Fibre-weave skew and the differential transmission null

Student: Two traces of a differential pair have the same length, yet one lies over a glass bundle and the other over a resin-rich gap. How does that become a frequency at which the differential signal disappears?

Lecturer: The traces see different permittivities, so their waves arrive at different times. At one frequency the lag is half a period, and the two outputs, launched with opposite signs, arrive with equal signs. Their difference is then zero. To prove it, I need these premises.

(1) Two uncoupled lines, i = 1, 2, each of length ℓ, with perfect conductors and a lossless, nonmagnetic dielectric.
(2) Each carries a quasi-TEM wave, with inductance L′ᵢ and capacitance C′ᵢ per length that depend on neither position nor frequency.
(3) Both lines have the same characteristic impedance Z₀. Each is driven from a source of impedance Z₀ to ground and ends in a resistor Z₀ to ground.

Phasors are rms values with time factor exp(jωt), where ω = 2πf. The speed of light in vacuum is c.

Student: Can you have premise (3) at all? A larger permittivity raises the capacitance, and Z₀ = √(L′/C′).

Lecturer: You can, if the conductor cross-sections differ. Let C′₀ᵢ be the capacitance per length of the same conductors in vacuum, and define the effective permittivity εᵢ = C′ᵢ/C′₀ᵢ. A nonmagnetic dielectric leaves L′ᵢ at its vacuum value, and the vacuum line has wave speed c, so L′ᵢC′₀ᵢ = 1/c². Then

√(L′ᵢ/C′ᵢ) = 1/(c C′₀ᵢ √εᵢ).

Equal impedances therefore require C′₀₁√ε₁ = C′₀₂√ε₂. The line with the larger permittivity needs the smaller vacuum capacitance. Premise (3) states that the geometry meets this condition.

Student: Then show me what one line does to a sine wave.

Lecturer: Drop the index for a moment. The line equations are

dV/dz = −jωL′I,  dI/dz = −jωC′V.

Differentiate the first and insert the second: d²V/dz² = −ω²L′C′V. With β = ω√(L′C′), the general solution is

V = V⁺exp(−jβz) + V⁻exp(+jβz).

The first line equation then gives the current, because β/(ωL′) = √(C′/L′) = 1/Z₀:

I = [V⁺exp(−jβz) − V⁻exp(+jβz)]/Z₀.

At z = ℓ the resistor demands V = Z₀I. The terms in V⁺ cancel, which leaves V⁻exp(+jβℓ) = −V⁻exp(+jβℓ), so V⁻ = 0. There is no reflected wave, and the output is the input times exp(−jβℓ).

Student: Where does the permittivity enter?

Lecturer: Through β. Since L′C′ = ε L′C′₀ = ε/c², we have β = ω√ε/c. Each line therefore has the transmission factor

tᵢ = exp(−jωτᵢ),  τᵢ = ℓ√εᵢ/c.

The magnitude of tᵢ is 1 and τᵢ is a pure delay. The skew is the magnitude of the difference of delays:

T = |τ₁ − τ₂| = (ℓ/c)|√ε₁ − √ε₂|.

Student: Both magnitudes are 1 and nothing is lost. How can the differential signal shrink?

Lecturer: It can pass into the common mode. Define the incident wave on line i as aᵢ = Vᵢ⁺/√Z₀ at the input, and the outgoing wave as bᵢ = tᵢaᵢ at the output. With rms phasors, |aᵢ|² and |bᵢ|² are powers. Now define the differential and common waves:

a_d = (a₁ − a₂)/√2,  a_c = (a₁ + a₂)/√2,

and likewise b_d and b_c.

Student: Why the √2?

Lecturer: It preserves power. Expand the squares and the cross terms cancel:

|a_d|² + |a_c|² = |a₁|² + |a₂|².

So |b_d|² and |b_c|² are the powers delivered in the two modes.

Now drive the pair differentially, a_c = 0. Then a₁ = a_d/√2 and a₂ = −a_d/√2. The outputs are b₁ = t₁a_d/√2 and b₂ = −t₂a_d/√2. Insert them in the definitions:

b_d = (b₁ − b₂)/√2 = ½(t₁ + t₂)a_d,
b_c = (b₁ + b₂)/√2 = ½(t₁ − t₂)a_d.

Write S_dd = b_d/a_d for differential transmission and S_cd = b_c/a_d for conversion from differential to common mode. Hence

S_dd = ½(t₁ + t₂),  S_cd = ½(t₁ − t₂).

Student: So differential transmission is the average of two unit phasors. Where does the cosine come from?

Lecturer: From taking out their mean phase. Let τ̄ = (τ₁ + τ₂)/2 and δ = τ₁ − τ₂. Then τ₁ = τ̄ + δ/2 and τ₂ = τ̄ − δ/2, so

S_dd = exp(−jωτ̄) · ½[exp(−jωδ/2) + exp(+jωδ/2)] = exp(−jωτ̄) cos(ωδ/2),
S_cd = exp(−jωτ̄) · ½[exp(−jωδ/2) − exp(+jωδ/2)] = −j exp(−jωτ̄) sin(ωδ/2).

With ω = 2πf, the angle ωδ/2 is πfδ. The prefactors have magnitude 1, and replacing δ by |δ| = T changes neither magnitude. Therefore

|S_dd| = |cos(πfT)|,  |S_cd| = |sin(πfT)|.

Student: A delay T is a phase of 2πfT. Why is your angle half of that?

Lecturer: Because each phasor is measured from the mean of the two. One is ahead of the mean by half the phase difference and the other is behind it by the same amount. Their sum lies along the mean direction, and each contributes the cosine of the half-angle.

Student: And the energy balance?

Lecturer: Square and add: |S_dd|² + |S_cd|² = cos²(πfT) + sin²(πfT) = 1. All the power missing from the differential mode arrives in the common mode, where the two resistors to ground absorb it.

Student: If I computed the output common voltage over the input differential voltage, would I get the same sine?

Lecturer: You would get half of it with the usual voltage definitions, V_d = V₁ − V₂ and V_c = (V₁ + V₂)/2. The input has V_d = √(2Z₀) a_d, and the output has V_c = √(Z₀/2) b_c. Their ratio is V_c/V_d = ½S_cd. The factor ½ belongs to the voltage definitions. The power ratio is |S_cd|².

Student: Now the null. Why not at f = 1/T, where the lag is a full period?

Lecturer: A full period restores the original phase relation. At f = 1/T the angle πfT equals π, so |S_dd| = 1 and |S_cd| = 0. A null needs cos(πfT) = 0, which for T > 0 gives

πfT = (n + ½)π,  f = (2n + 1)/(2T),  n = 0, 1, 2, …

For 0 ≤ f < 1/(2T) the angle lies between 0 and π/2, where the cosine is positive. There is no earlier null, and the first one is at

f₀ = 1/(2T) = c/(2ℓ|√ε₁ − √ε₂|).

At f₀ the lag T is half a period, as I said at the start.

Student: You have ε₁ and ε₂ as given numbers. Where is the glass, and what does matching the resin to it do?

Lecturer: That needs a further model. Let the glass have permittivity ε_g and the resin ε_r. Suppose that trace i runs parallel to the bundles and sees a glass share φᵢ that is constant along its length. I assume linear mixing, the law for capacitances in parallel:

εᵢ = φᵢε_g + (1 − φᵢ)ε_r.

Subtract the two: ε₁ − ε₂ = (φ₁ − φ₂)(ε_g − ε_r). Since √ε₁ − √ε₂ = (ε₁ − ε₂)/(√ε₁ + √ε₂), the skew becomes

T = (ℓ/c) |φ₁ − φ₂| |ε_g − ε_r| / (√ε₁ + √ε₂).

Student: So a low glass permittivity is not enough by itself?

Lecturer: Correct. The numerator contains the difference ε_g − ε_r. If it goes to zero at fixed ε_g, the denominator tends to 2√ε_g, T tends to zero and f₀ grows without bound. With equal permittivities the trace position no longer matters in this model.

Student: Then give me numbers for a pair of length 15 cm on low-Dk glass with a closely matched resin.

Lecturer: I take a model laminate with assumed permittivities ε_g = 4.6 for the glass and ε_r = 4.2 for the resin. The contrast is 9.5 percent of the resin value. The assumed glass shares are φ₁ = 0.6 and φ₂ = 0.4. Mixing gives

ε₁ = 4.44,  ε₂ = 4.36.

The delays are

τ₁ = 1054.29 ps,  τ₂ = 1044.75 ps,

and the skew is T = 9.54 ps. The first null follows:

f₀ = 1/(2T) = 52.4 GHz.

Student: Suppose my signal has a component at 28 GHz. That is below the null, so is it safe?

Lecturer: Work it out. The angle πfT is 0.839 rad, so

|S_dd| = 0.668,  |S_cd| = 0.744.

The differential mode keeps 44.6 percent of the power, and 55.4 percent arrives as common mode. As a differential insertion loss, the power ratio 1/|S_dd|² in decibels, this is 3.50 dB.

Student: More than half the power has changed mode, well before the null?

Lecturer: Yes. Equal division occurs when πfT = π/4, at f = 1/(4T) = f₀/2. Here that is 26.2 GHz, and your component lies above it. These values belong to the model laminate with its assumed permittivities and glass shares.

The plot below shows how the output power divides between the two modes as the frequency rises, with ℓ = 15 cm, ε_g = 4.6, ε_r = 4.2, φ₁ = 0.6 and φ₂ = 0.4 held fixed. The curves cross at f₀/2, just below your component at 28 GHz. At f₀ the differential power is zero and all of it has become common mode.

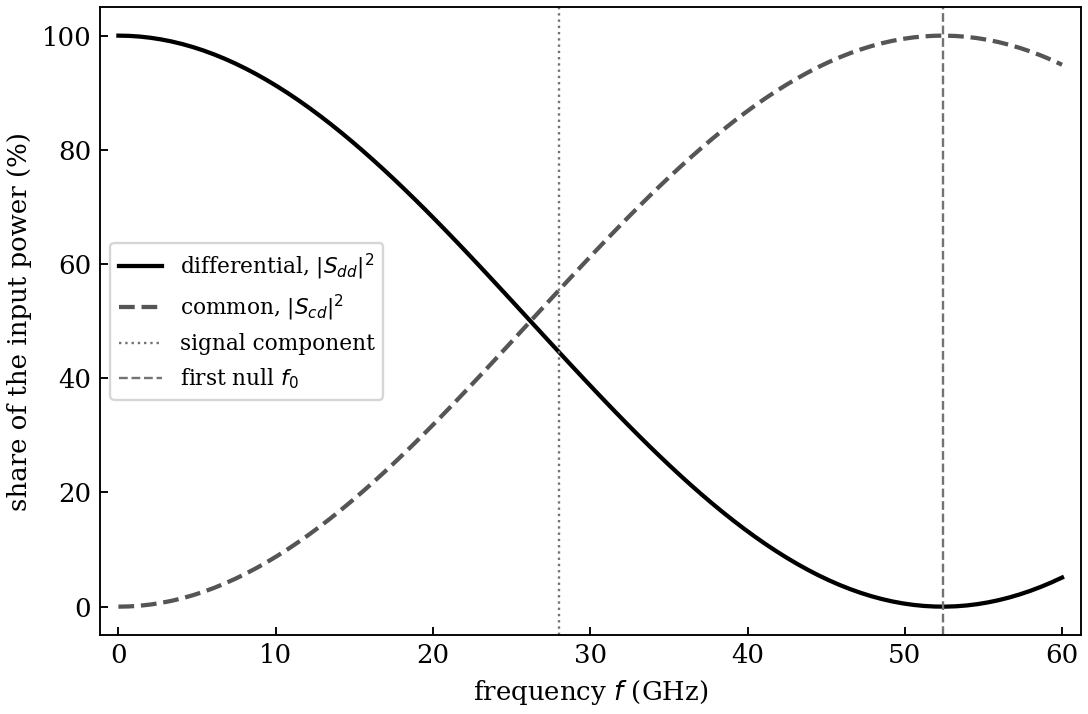

